SOLUTION KEY: Threshold voltages and load resistance from a butterfly plot

QUESTION

A static memory cell runs at V = 5 V. It consists of two cross-coupled inverters, each with an n-channel driver and a polysilicon load resistor R. The access transistors are off. Inverter 1 has input x and output y; inverter 2 has input y and output x. The butterfly plot shows y = f₁(x) and x = f₂(y) in the same x, y plane.

The following readings are made for this exercise and rounded to hundredths of a volt.

D₁ = 1.45 V: largest separation of the curves in the upper-left lobe, measured parallel to the line y = x.
D₂ = 1.59 V: the same for the lower-right lobe.
M = 1.40 V: the voltage at which curve 1 crosses the line y = x.

The readings are independent, and each has a standard error u = 0.01 V, rounding included.

Model. Both loads are ohmic and equal. Both drivers have the same gain factor β, with an assumed value of 2.0 × 10⁻⁵ A/V², taken as free of error. Their thresholds θ₁ and θ₂ may differ. With input voltage a and output voltage o, a driver carries

  zero current for a ≤ θ,
  (β/2)(a − θ)² for a > θ and o ≥ a − θ (saturation),
  β[(a − θ)o − o²/2] for a > θ and o < a − θ (triode region).

Find (a) the static noise margin, (b) θ₁, θ₂ and R, and (c) their standard errors.

SOLUTION

(a) The noise margin

Define the margin of a stored state as the largest voltage Vₙ that can act in series with both inputs, with the adverse polarity at each, before that state ceases to exist. For the state with x low and y high, the disturbed cell obeys

  y = f₁(x + Vₙ),  x = f₂(y − Vₙ).

Rotate the axes by π/4: p = (x − y)/√2 and q = (x + y)/√2. A line of constant p is a line y = x + w with w = −√2 p. Each transfer curve is continuous and never rises, so each such line meets each curve once. Call the abscissas of these points x₁(w) and x₂(w), and let

  s(w) = x₁(w) − x₂(w).

The two points differ by s in x and also by s in y. Their separation along q is therefore s(w)√2.

In the disturbed cell, (x + Vₙ, y) lies on curve 1 and (x, y − Vₙ) lies on curve 2. Both points have the same w = y − x − Vₙ, and their abscissas differ by Vₙ. The stored state thus requires s(w) = Vₙ at some w in the upper-left lobe. In that lobe s is positive and vanishes at both ends, so a solution exists up to Vₙ = max s and not beyond. Hence

  s₁ = D₁/√2,  and likewise s₂ = D₂/√2.

The same number is the side of the largest square in the lobe, with sides parallel to x and y: its diagonal is D. Because the curves never rise, a square with its upper-right corner on curve 1 and its lower-left corner on curve 2 stays between them.

The readings give

  s₁ = 1.025 V,  s₂ = 1.124 V.

Either bit may be stored, so the cell margin is the smaller value:

  static noise margin = 1.025 V, with standard error u/√2 = 0.0071 V.

The difference s₂ − s₁ is 0.0990 V and has standard error u. It exceeds five standard errors, so the upper-left lobe is identified as the smaller one at that level.

(b) The model parameters

Step 1. The two curves on a line of constant w.

The driver and load currents are equal at each output. Hence β and R enter as the product k = βR, with unit 1/V.

In the upper-left lobe, take inverter 1 saturated and inverter 2 in the triode region. Inserting y = x + w gives two quadratic equations:

  (k/2)(x₁ − θ₁)² = V − x₁ − w,
  (k/2)x₂² + [1 + k(w − θ₂)]x₂ − V = 0.

With the abbreviations

  σ = √[1 + 2k(V − θ₁ − w)],
  b = 1 + k(w − θ₂),
  r = √(b² + 2k·V) − b,

the roots required are

  x₁ = θ₁ + (σ − 1)/k,  x₂ = r/k.

Step 2. The largest separation.

Differentiation gives dx₁/dw = −1/σ and dx₂/dw = −r/(b + r). The condition ds/dw = 0 is therefore

  σ = 1 + b/r.

The definition of r implies r² + 2br = 2k·V, so b = kV/r − r/2. The condition becomes

  σ = kV/r² + 1/2.  (1)

The side of the square is

  s₁ = θ₁ + (σ − 1 − r)/k.  (2)

Eliminating w between the definitions of σ and b gives

  σ² = 3 + 2k(V − θ₁ − θ₂) − 2k·V/r + r.  (3)

Equations (1) and (3) contain the thresholds through their sum alone. With (1) inserted, the left side of (3) falls with r and the right side rises, so k and the sum fix r uniquely. The lower-right lobe follows by exchanging the indices 1 and 2. It has the same r and σ, and (2) becomes s₂ = θ₂ + (σ − 1 − r)/k. Therefore

  θ₂ − θ₁ = s₂ − s₁ = (D₂ − D₁)/√2 = 0.0990 V.  (4)

The threshold difference needs neither k nor M.

Step 3. The crossing with y = x.

At x = y = M the driver of inverter 1 is saturated, so V − M = (k/2)(M − θ₁)². Hence

  θ₁ = M − B/√k,  B = √[2(V − M)].  (5)

Step 4. Reduction to one unknown.

Insert (1) and (5) into (2) and multiply by k:

  k(V/r² + M − s₁) − B√k − (r + 1/2) = 0.

Since M > s₁, the first coefficient is positive and the last term is negative. This quadratic in √k has one positive root. With λ = V/r² + M − s₁,

  √k = {B + √[B² + 4λ(r + 1/2)]}/(2λ).  (6)

For any trial r, equation (6) gives k, (5) gives θ₁ and (4) gives θ₂. What remains of (3) is

  F(r) = (kV/r² + 1/2)² − 3 − 2k(V − θ₁ − θ₂) + 2k·V/r − r = 0.

Trial values:

  r = 2: F = 26.3
  r = 3: F = 16.6
  r = 4: F = −29.6
  r = 6: F = −155

F changes sign between 3 and 4. The root there is r = 3.434, which gives

  k = 19.9 V⁻¹,
  θ₁ = 0.799 V,
  θ₂ = 0.898 V,
  R = k/β = 9.96 × 10⁵ Ω.

Step 5. Check of the operating regions.

Inverter 1 is saturated for −θ₁ ≤ w < V − θ₁, and inverter 2 is in the triode region for w > θ₂. The largest separation lies at w = θ₂ + (b − 1)/k = 2.22 V in the upper-left lobe. In the lower-right lobe the corresponding value of x − y is 2.12 V. Each exceeds the threshold of the inverter assumed to be in the triode region, and each is less than V minus the threshold of the inverter assumed to be saturated.

No larger separation is hidden elsewhere in the lobe. For −θ₁ ≤ w ≤ θ₂ both drivers are saturated. With overdrives g₁ and g₂,

  ds/dw = 1 − 1/(1 + kg₁) − 1/(1 + kg₂).

Over this range both kg₁ and kg₂ are at least √[1 + 2k(V − θ₁ − θ₂)] − 1 = 10.5. This exceeds 1, so s rises all the way to w = θ₂. Beyond that point ds/dw = r/(b + r) − 1/σ falls steadily as long as driver 1 conducts. Once driver 1 is off, dx₁/dw = −1 and s falls. The stationary point is thus the maximum of the lobe, and exchanging the indices proves the same for the other lobe.

The separation rises to a single maximum in each lobe, and the upper-left lobe has the lower one, 1.025 V against 1.124 V. The figure shows s against y − x for the upper-left lobe and against x − y for the lower-right lobe, with V = 5 V and the inferred k = 19.9 V⁻¹, θ₁ = 0.799 V and θ₂ = 0.898 V held fixed. Each lobe ends where its curve passes through zero; negative values lie outside it.

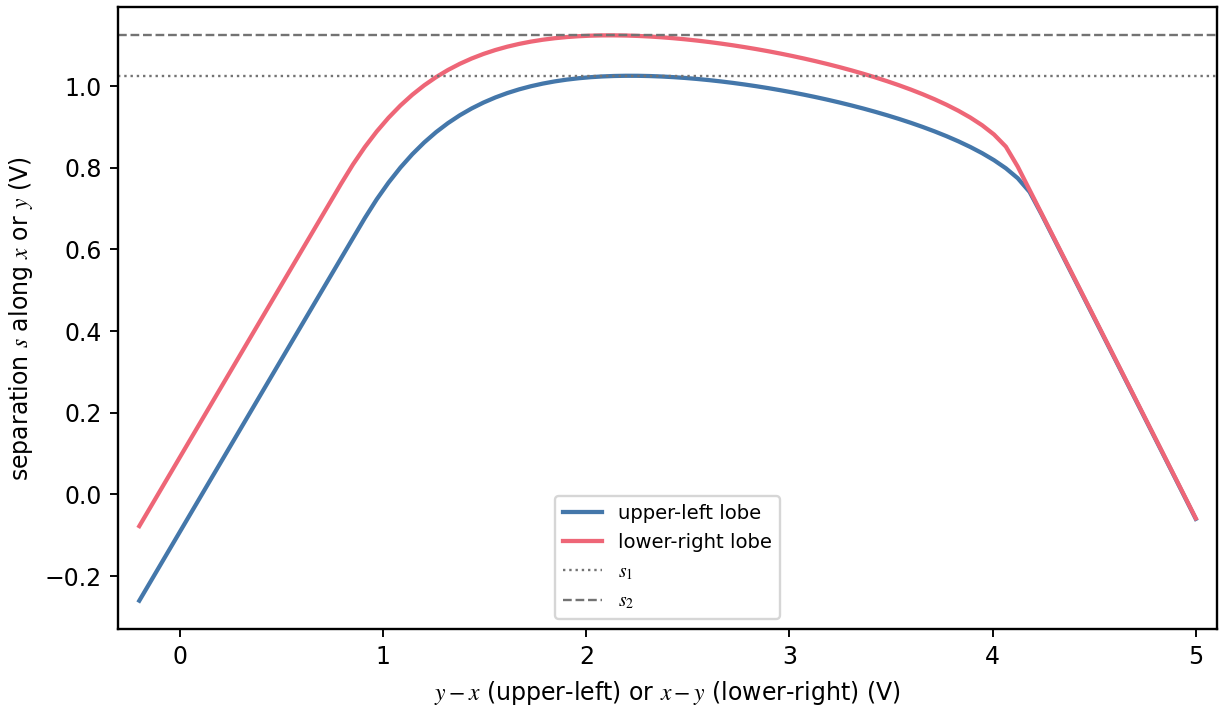

Step 6. Check of the square.

In the upper-left lobe the corners on the curves are

  on curve 1: x = 1.198 V, y = 3.415 V,
  on curve 2: x = 0.1724 V, y = 2.390 V.

Both coordinate differences equal s₁. Direct maximisation of s(w) with the inferred parameters returns both D₁/√2 and D₂/√2.

(c) How the reading errors carry through

Step 1. Differentiate the model.

At the maximum ds/dw = 0, so a small shift of w leaves s unchanged to first order. It is enough to differentiate x₁ − x₂ at fixed w:

  δs₁ = (1 − 1/σ)δθ₁ − (1/σ)δθ₂ + e δln k,
  e = [(V − x₂)/r − (x₁ − θ₁)(σ − 1)/2]/σ.

The first part of e comes from the low output level of inverter 2, the second from the overdrive of inverter 1. They have opposite signs, and e = −0.020 V.

Let h = M − θ₁. Differentiating V − M = (k/2)h² gives

  δθ₁ = A δM + (h/2)δln k,  A = 1 + 1/(kh).

Equation (4) gives δθ₂ = δθ₁ + δs₂ − δs₁.

Step 2. Solve for the parameter errors.

Eliminating δθ₁ and δθ₂ yields

  δln k = [(1 − 1/σ)δs₁ + (1/σ)δs₂ − (1 − 2/σ)A δM]/H,
  H = (1 − 2/σ)h/2 + e.

Here σ = 8.95 and H = 0.213 V. A small H would magnify every reading error in k. The coefficients are:

  For δln k, in V⁻¹:
    of δs₁: 4.16
    of δs₂: 0.524
    of δM: −3.94

  For δθ₁:
    of δs₁: 1.25
    of δs₂: 0.157
    of δM: −0.10

  For δθ₂:
    of δs₁: 0.251
    of δs₂: 1.16
    of δM: −0.10

The coefficient of δM in θ₁ is a difference of two terms. A higher M raises θ₁ directly by A δM, but it also lowers the inferred k, which enlarges the overdrive h. The remainder is less than a fifth of A in size.

Step 3. Combine independent errors.

The errors of s₁ and s₂ are u/√2 each, and that of M is u. For any result with coefficients c₁, c₂ and c_M,

  (standard error)² = (c₁² + c₂²)u²/2 + c_M²u².

This gives

  relative standard error of k: 4.9 percent,
  standard error of θ₁: 9.0 mV,
  standard error of θ₂: 8.4 mV,
  standard error of θ₂ − θ₁: 10 mV.

Since β is taken as free of error, R has the same relative error as k. The errors of θ₁ and θ₂ are correlated because both depend on all three readings. The error of their difference must therefore be taken from (4), where it equals u.

Step 4. Check of the linear formula.

Lower M by u and solve F = 0 again with D₁ and D₂ unchanged. Then ln k changes by 0.0400. The linear formula predicts 0.0394. The two agree to within one tenth.

ANSWERS

  Static noise margin: 1.025 ± 0.007 V, set by the upper-left lobe.
  θ₁ = 0.799 ± 0.009 V.
  θ₂ = 0.898 ± 0.008 V.
  k = βR = 19.9 ± 1.0 V⁻¹.
  R = 1.00 ± 0.05 MΩ for the assumed β.

These parameters belong to the square-law model with equal ohmic loads and equal gain factors. The margin itself follows from D₁ and D₂ for any pair of continuous, non-rising transfer curves that form a two-lobed butterfly.